# Geometric decay of linear image lag

## Model and conventions

I follow the charge in one pixel, frame by frame. Signals are mean values in electrons, with the readout offset subtracted. In frame $n$ the light generates the charge $G_n$ in the photodiode. At the end of the frame the transfer gate opens once, and the charge that crosses it is read.

- $Q_n$ is the charge in the photodiode just before the transfer of frame $n$.
- $R_n$ is the residue in the photodiode just after that transfer.
- $S_n$ is the charge read in frame $n$.
- $\varepsilon$ is the fraction of $Q_n$ left behind, with $0<\varepsilon<1$. Lag is linear when $\varepsilon$ does not depend on $Q_n$.

The premises are that no charge recombines, spills over or is drained between transfers, that the readout node is emptied after each read, and that the transferred charge is read in full. Cooling enters as the premise that no thermal charge is generated, so $G_n=0$ in a dark frame.

The setting is a cooled scientific pixel with a residue of $\varepsilon=$ 0.01 percent. For numbers I use an assumed generation of $G=$ 20000 electrons per bright frame. The questions are what the pixel reads under long steady illumination, and what it reads in the dark frames that follow.

## First attempt (wrong)

**This attempt is wrong. Its steady signal is false, and so are the dark-frame values built on it.**

Each bright frame generates $G$, so the transfer starts from

$$Q=G. \tag{1}$$

The gate leaves $\varepsilon G$ behind and passes the rest. The steady signal is therefore

$$S_{\text{wrong}}=(1-\varepsilon)\,G. \tag{2}$$

Lag costs the pixel the fraction $\varepsilon$ of its mean signal. For my pixel this gives 19998 electrons instead of 20000.

Now the light goes off. The residue $\varepsilon G$ is all the charge there is before the first dark transfer, and each transfer multiplies what remains by $\varepsilon$. The $m$-th dark frame reads

$$D_{m,\text{wrong}}=(1-\varepsilon)\,\varepsilon^m G, \tag{3}$$

and all dark frames together read

$$\sum_{m=1}^{\infty}D_{m,\text{wrong}}=\varepsilon G. \tag{4}$$

Wrong conclusion: linear lag reduces the steady mean signal by the fraction $\varepsilon$, and the dark frames return one frame's loss.

## The symptom

I count electrons over a complete run. The photodiode starts empty, sees $N$ bright frames, and is then read in the dark until nothing is left. The light has generated $NG$. By (2) and (4) the pixel has delivered

$$N(1-\varepsilon)G+\varepsilon G=NG-(N-1)\,\varepsilon G. \tag{5}$$

The charge $(N-1)\varepsilon G$ is missing. It was not read, it is not in the photodiode, which is empty at the end, and the premises offer no drain through which it could have left.

For $N=$ 1000 bright frames the gap is 1998 electrons. The residue that the attempt itself allows in the photodiode is 2.00 electrons. The gap grows with every bright frame while the supposed store stays the same, so the missing charge cannot be hiding there.

Two observations help me find the fault. First, the gap vanishes for $N=1$: the attempt is correct for a single bright frame after an empty start. Whatever is wrong begins with the second bright frame. Second, the decay itself gives no warning. Dividing (3) by (2) yields

$$\frac{D_{m,\text{wrong}}}{S_{\text{wrong}}}=\varepsilon^m,$$

which contains no $G$. A check of the dark frames against the last bright frame tests this ratio, and the derivation below gives the same ratio. A comparison with the generated charge exposes the error.

## The faulty line

The faulty line is (1), $Q=G$. It says that each bright transfer starts from the charge generated in that frame alone. This holds in the first frame, when the photodiode starts empty. In the second frame the residue of the first is still there, and the transfer acts on the sum.

The attempt also contradicts itself. To obtain (3), I let the residue survive into the dark frames and be read there. In the bright frames I let the same residue disappear. Switching off the light does not change what the transfer gate does with old charge, so the carry-over has to appear in both.

Put in words, I confused the charge left behind in a frame with charge lost from the signal. The charge left behind is late. To find its effect on the mean, I have to add what arrives late from earlier frames.

## Mended derivation

### The frame equation

The charge before a transfer is the old residue plus the new generation:

$$Q_n=R_{n-1}+G_n,\qquad R_n=\varepsilon Q_n,\qquad S_n=(1-\varepsilon)Q_n. \tag{6}$$

With constant generation $G_n=G$ this becomes

$$Q_n=G+\varepsilon Q_{n-1}. \tag{7}$$

A steady value $Q_*$ must reproduce itself, $Q_*=G+\varepsilon Q_*$, so

$$Q_*=\frac{G}{1-\varepsilon}. \tag{8}$$

Subtracting the steady equation from (7) gives $Q_n-Q_*=\varepsilon\,(Q_{n-1}-Q_*)$. Any initial deviation shrinks by the factor $\varepsilon$ per frame, and since $\varepsilon<1$ the pixel approaches $Q_*$ from every starting charge.

The steady signal is

$$S=(1-\varepsilon)Q_*=G. \tag{9}$$

The factor $1-\varepsilon$ from the incomplete transfer cancels against the larger charge on which the transfer acts. Linear lag leaves the steady mean signal unchanged. In each steady frame the gate leaves behind $\varepsilon Q_*$, and the same amount $\varepsilon Q_*$ was already waiting when the frame began.

### The build-up

For an empty start, (7) sums to a finite geometric series:

$$Q_n=G\,(1+\varepsilon+\dots+\varepsilon^{n-1})=G\,\frac{1-\varepsilon^n}{1-\varepsilon},\qquad S_n=G\,(1-\varepsilon^n). \tag{10}$$

For $n=1$ this is $(1-\varepsilon)G$, the value that the wrong attempt assigned to every frame. For my pixel the first bright frame falls short of $G$ by 2.00 electrons and the second by 2.00 × 10⁻⁴ electrons. The deficit belongs to the start of the illumination and dies out geometrically.

Equation (10) also says what "long" illumination means. The relative shortfall in frame $n$ is $\varepsilon^n$, so a tolerance $\delta$ with $0<\delta<1$ is met once $n\ge\ln\delta/\ln\varepsilon$.

### The dark frames

After long illumination the last bright transfer leaves $\varepsilon Q_*$. With $G_n=0$, each further transfer multiplies the charge by $\varepsilon$. Before the $m$-th dark transfer the photodiode holds $\varepsilon^mQ_*$, where $m=1$ denotes the first dark frame. The fraction $1-\varepsilon$ of it is read:

$$D_m=(1-\varepsilon)\,\varepsilon^mQ_*=S\,\varepsilon^m. \tag{11}$$

The sum over all dark frames is

$$\sum_{m=1}^{\infty}D_m=S\,\frac{\varepsilon}{1-\varepsilon}. \tag{12}$$

By (8) and (9) the right-hand side equals $\varepsilon Q_*$, the residue after the last bright transfer. The dark frames return what was stored and nothing else.

If the illumination lasted $N$ frames from an empty start, the same steps with $Q_N$ from (10) in place of $Q_*$ give

$$D_m=G\,(1-\varepsilon^N)\,\varepsilon^m. \tag{13}$$

### The electron count again

The shortfall accumulated during $N$ bright frames is, by (10),

$$\sum_{n=1}^{N}(G-S_n)=G\,\frac{\varepsilon(1-\varepsilon^N)}{1-\varepsilon}.$$

The sum of (13) over all $m\ge1$ is the same expression. The charge missing at the start is the charge that appears after the end, and the total read is $NG$ for every $N$. The symptom is gone.

## Why the mean survives under varying light

From (6), $S_n=Q_n-R_n=G_n+R_{n-1}-R_n$. Summed over $N$ frames, the residues cancel in pairs except at the ends:

$$\sum_{n=1}^{N}S_n=\sum_{n=1}^{N}G_n+R_0-R_N. \tag{14}$$

Let the generation be bounded by $G_{\max}$ and let $R_0\le\varepsilon G_{\max}/(1-\varepsilon)$. Then $R_n=\varepsilon(R_{n-1}+G_n)$ keeps every later residue below or at the same bound. Dividing (14) by $N$ makes the end terms vanish as $N\to\infty$. The long-term mean of the signal equals the long-term mean of the generation whenever the latter exists, for constant and for varying light.

What lag does change is the timing. An electron generated in one frame is read $k$ frames later with weight

$$w_k=(1-\varepsilon)\,\varepsilon^k,\qquad \sum_{k=0}^{\infty}w_k=1,\qquad \sum_{k=0}^{\infty}k\,w_k=\frac{\varepsilon}{1-\varepsilon}. \tag{15}$$

The first sum is the statement that no electron is lost. The second is the mean delay in frames. Multiplied by the steady rate $S$ per frame, it gives the dark total (12): the stored charge is the flow times the mean delay.

Lag does reduce an alternating modulation. Let the generation alternate as $G_n=G+A(-1)^n$, with $0<A\le G$. Equations (6) combine to

$$S_n=\varepsilon S_{n-1}+(1-\varepsilon)G_n.$$

Inserting $S_n=G+gA(-1)^n$ and comparing the alternating parts gives $g=-\varepsilon g+1-\varepsilon$, hence

$$g=\frac{1-\varepsilon}{1+\varepsilon}. \tag{16}$$

The constant part passes with gain 1, while the alternating part is reduced by the fraction $1-g=2\varepsilon/(1+\varepsilon)$. For my pixel that is 0.0200 percent of the modulation.

## Size of the error in the cooled pixel

With $\varepsilon=$ 0.01 percent and the assumed $G=$ 20000 electrons per frame, the two derivations give these values in electrons:

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Charge before a steady transfer | 20000 | 20002 |
| Steady signal | 19998 | 20000 |
| First dark frame | 1.9998 | 2.0000 |
| Second dark frame | 1.9998 × 10⁻⁴ | 2.0000 × 10⁻⁴ |
| All dark frames together | 2.0000 | 2.0002 |

Values below one electron are means over many repetitions of the run.

Every entry of the wrong column is the mended one times $1-\varepsilon$, because the attempt started from $G=(1-\varepsilon)Q_*$ instead of $Q_*$. The relative error is therefore $-\varepsilon$ throughout, or 0.01 percent too low. In the steady signal this amounts to

$$S_{\text{wrong}}-S=-\varepsilon G,$$

a shortfall of 2.00 electrons per frame.

The slip would also spoil a calibration. If I took (2) seriously and divided the steady reading by $1-\varepsilon$ to recover the generation, I would report $G/(1-\varepsilon)$. That is too high by 2.0002 electrons per frame. The uncorrected reading was already right.

### When the error emerges from shot noise

Let the generated numbers be independent Poisson variables with mean $G$, let each electron stay behind independently with probability $\varepsilon$ at each transfer, and set the readout noise to zero. Each electron is then sorted independently into a read frame with the probabilities $w_k$ of (15). By the splitting and superposition theorems for Poisson variables, the steady readings are independent Poisson variables with mean $G$. Their standard deviation is $\sqrt G$, here 141 electrons, which is larger than the error $\varepsilon G$ in a single frame.

The average of $M$ frames has the standard deviation $\sqrt{G/M}$. It equals the error of the slip when

$$\sqrt{\frac{G}{M}}=\varepsilon G\quad\Longrightarrow\quad M=\frac{1}{\varepsilon^2G}. \tag{17}$$

For this pixel $M=$ 5000 frames. Beyond that number the false correction exceeds one standard deviation of the averaged signal.

## The premise that carries the result

The cancellation in (9) needs the residue to reach a later read. I test this by breaking the premise: right after each read, a second transfer with the same $\varepsilon$ sends its charge to a drain, and then the next exposure begins.

The residue $\varepsilon Q$ is now cut to $\varepsilon^2Q$ before new charge arrives. The steady condition is $Q=G+\varepsilon^2Q$, and the signal becomes

$$S_{\text{drain}}=(1-\varepsilon)\,\frac{G}{1-\varepsilon^2}=\frac{G}{1+\varepsilon}. \tag{18}$$

Here the mean does fall, by 1.9998 electrons per frame in my pixel. The drain receives $(1-\varepsilon)\varepsilon Q=\varepsilon G/(1+\varepsilon)$ per frame, which is the whole deficit. The dark frames change too: each frame now multiplies the charge by $\varepsilon^2$, so the $m$-th one reads $S_{\text{drain}}\,\varepsilon^{2m}$.

Breaking the premise in (18) separates the drained steady mean from the mean (9) with the residue kept; both are plotted against $\varepsilon$, divided by a fixed $G$, together with the gain $g$ of (16) for alternating light without a drain. With the residue kept, the steady mean stays at 1 for every $\varepsilon$ shown, while the drained mean falls as $\varepsilon$ grows. The alternating part falls further still, although no charge is lost there.

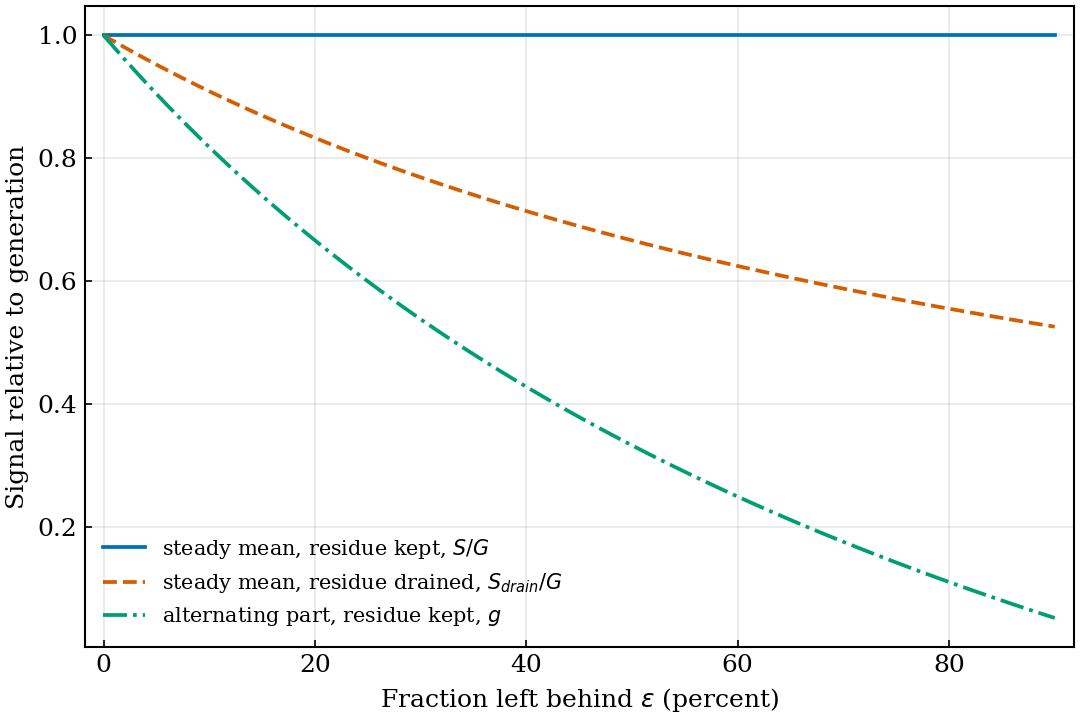

The reduction comes from the drain. Incomplete transfer alone, with a constant fraction $\varepsilon$ and every residue kept for the next read, gives $S=G$ in steady light, $S\varepsilon^m$ in the $m$-th dark frame, and $S\varepsilon/(1-\varepsilon)$ in all dark frames together.